**Student:** My readings, made for this exercise, describe a hydrogen-filled void between silicon wafers at $T$ = 300 K. At $f$ = 200 MHz it reflects an amplitude fraction $r$ = 0.962 ± 0.004, and it holds $N$ = 5.2 ± 0.4 molecules per nm² of area. The errors are independent standard deviations. How do I find the gap $g$ and pressure $p$?

**Lecturer:** Take a model: a longitudinal plane wave along [100] meets a uniform gap between lossless half-spaces at normal incidence, and an external load balances the gas pressure. With $C_{11}$ = 165.64 GPa (compiled value, Oses 2018) and an assumed density $\rho_s$ = 2300 kg/m³, the impedance is $Z=\sqrt{\rho_sC_{11}}$ = 1.95 × 10⁷ kg/(m² s). Let the gas have density $\rho$ and sound speed $c$. For $g\ll c/f$ and $Z\gg\rho c$, treat it as a massless spring of modulus $K=\rho c^2$.

**Student:** With that mismatch, surely everything is reflected.

**Lecturer:** The spring transmits stress. With time factor $e^{-i\omega t}$, $\omega=2\pi f$, let the incident, reflected and transmitted displacements at the faces be $1$, $R$ and $\tau$. The tensile stress on both faces equals stiffness times opening:

$$i\omega Z(1-R)=i\omega Z\tau=\frac Kg(\tau-1-R).$$

Hence $\tau=1-R$ and

$$R=\frac{-iX}{1-iX},\qquad |R|=\frac{X}{\sqrt{1+X^2}},\qquad X=\frac{\pi fgZ}{\rho c^2}.$$

Half the power returns at $g=\rho c^2/(\pi fZ)$. Your reading gives $X=r/\sqrt{1-r^2}$ = 3.52.

**Student:** That fixes $g/K$, not $g$. I would try a second frequency.

**Lecturer:** You would get the same ratio again. Use $N$ instead. Assume an ideal gas held at the wall temperature throughout each cycle. Then $p=Nk_BT/g$ and $K=-g\,dp/dg=p$, so

$$g=\sqrt{\frac{Nk_BTX}{\pi fZ}},\qquad p=\sqrt{\frac{\pi fZNk_BT}{X}}.$$

The model's gap is 2.49 nm and its pressure 8.66 MPa.

**Student:** You used two inequalities before knowing either value.

**Lecturer:** Check them now. With molecular mass $m$ = 2.016 amu, $\rho=mN/g$ and $c=\sqrt{k_BT/m}$. Then $gf/c$ = 4.5 × 10⁻⁴ and $\rho c/Z$ = 4.0 × 10⁻⁴, both far below one.

**Student:** The echo's relative error is just 0.42%. Can't I drop it?

**Lecturer:** Differentiate $\ln X$. To first order, for $|\delta r|\ll1-r$,

$$\frac{\delta X}{X}=\frac{\delta r}{r(1-r^2)}=(1+X^2)\frac{\delta r}{r}.$$

The error is amplified 13.4-fold, giving a relative error $\epsilon_X$ = 5.6% in $X$, beside $\epsilon_N$ = 7.7% in $N$. With $f$, $T$ and $Z$ fixed,

$$\frac{\delta g}{g}=\frac12\left(\frac{\delta N}{N}+\frac{\delta X}{X}\right),\qquad\frac{\delta p}{p}=\frac12\left(\frac{\delta N}{N}-\frac{\delta X}{X}\right).$$

Square and average; independence removes the cross terms, leaving the standard deviations

$$\frac{\sigma_g}{g}=\frac{\sigma_p}{p}=\frac12\sqrt{\epsilon_N^2+\epsilon_X^2}.$$

Thus $g$ = 2.49 ± 0.12 nm and $p$ = 8.7 ± 0.4 MPa. Averaging the product instead gives their correlation coefficient, $(\epsilon_N^2-\epsilon_X^2)/(\epsilon_N^2+\epsilon_X^2)$ = 0.31.

**Student:** And if the compression is adiabatic? Do those error bars cover that?

**Lecturer:** No. Then $K=\gamma p$, which multiplies the inferred $g$ by $\sqrt\gamma$ and divides $p$ by it. An assumed heat-capacity ratio $\gamma$ = 1.4 gives 2.94 nm and 7.3 MPa, both outside the error bars. Either model reproduces both readings, so these data cannot decide between them.

The reflected amplitude fraction $|R|$ is plotted against the gap for both models, with $N$ = 5.2 molecules per nm², $T$ = 300 K and $f$ = 200 MHz held fixed, so that $p=Nk_BT/g$ falls as the gap widens. The isothermal curve reaches your reading $r$ = 0.962 at 2.49 nm, and the adiabatic one, with $\gamma$ = 1.4, at 2.94 nm. Both have flattened there, which is why a small error in the echo matters for the gap.

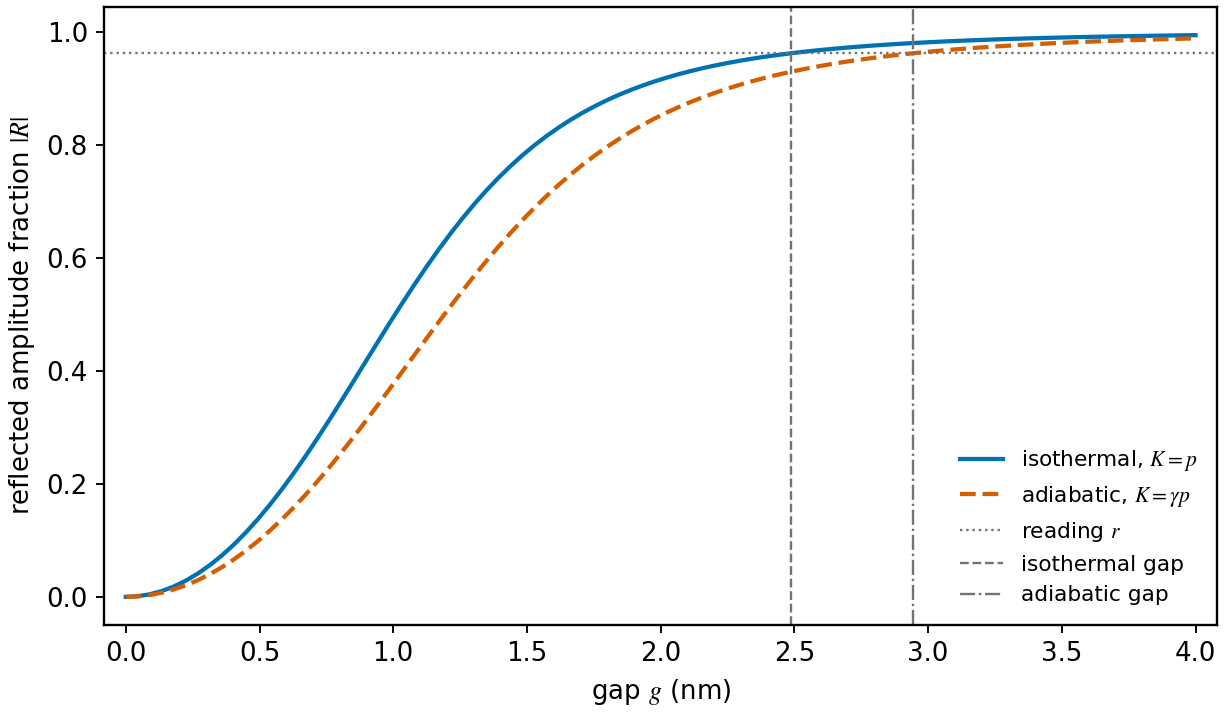

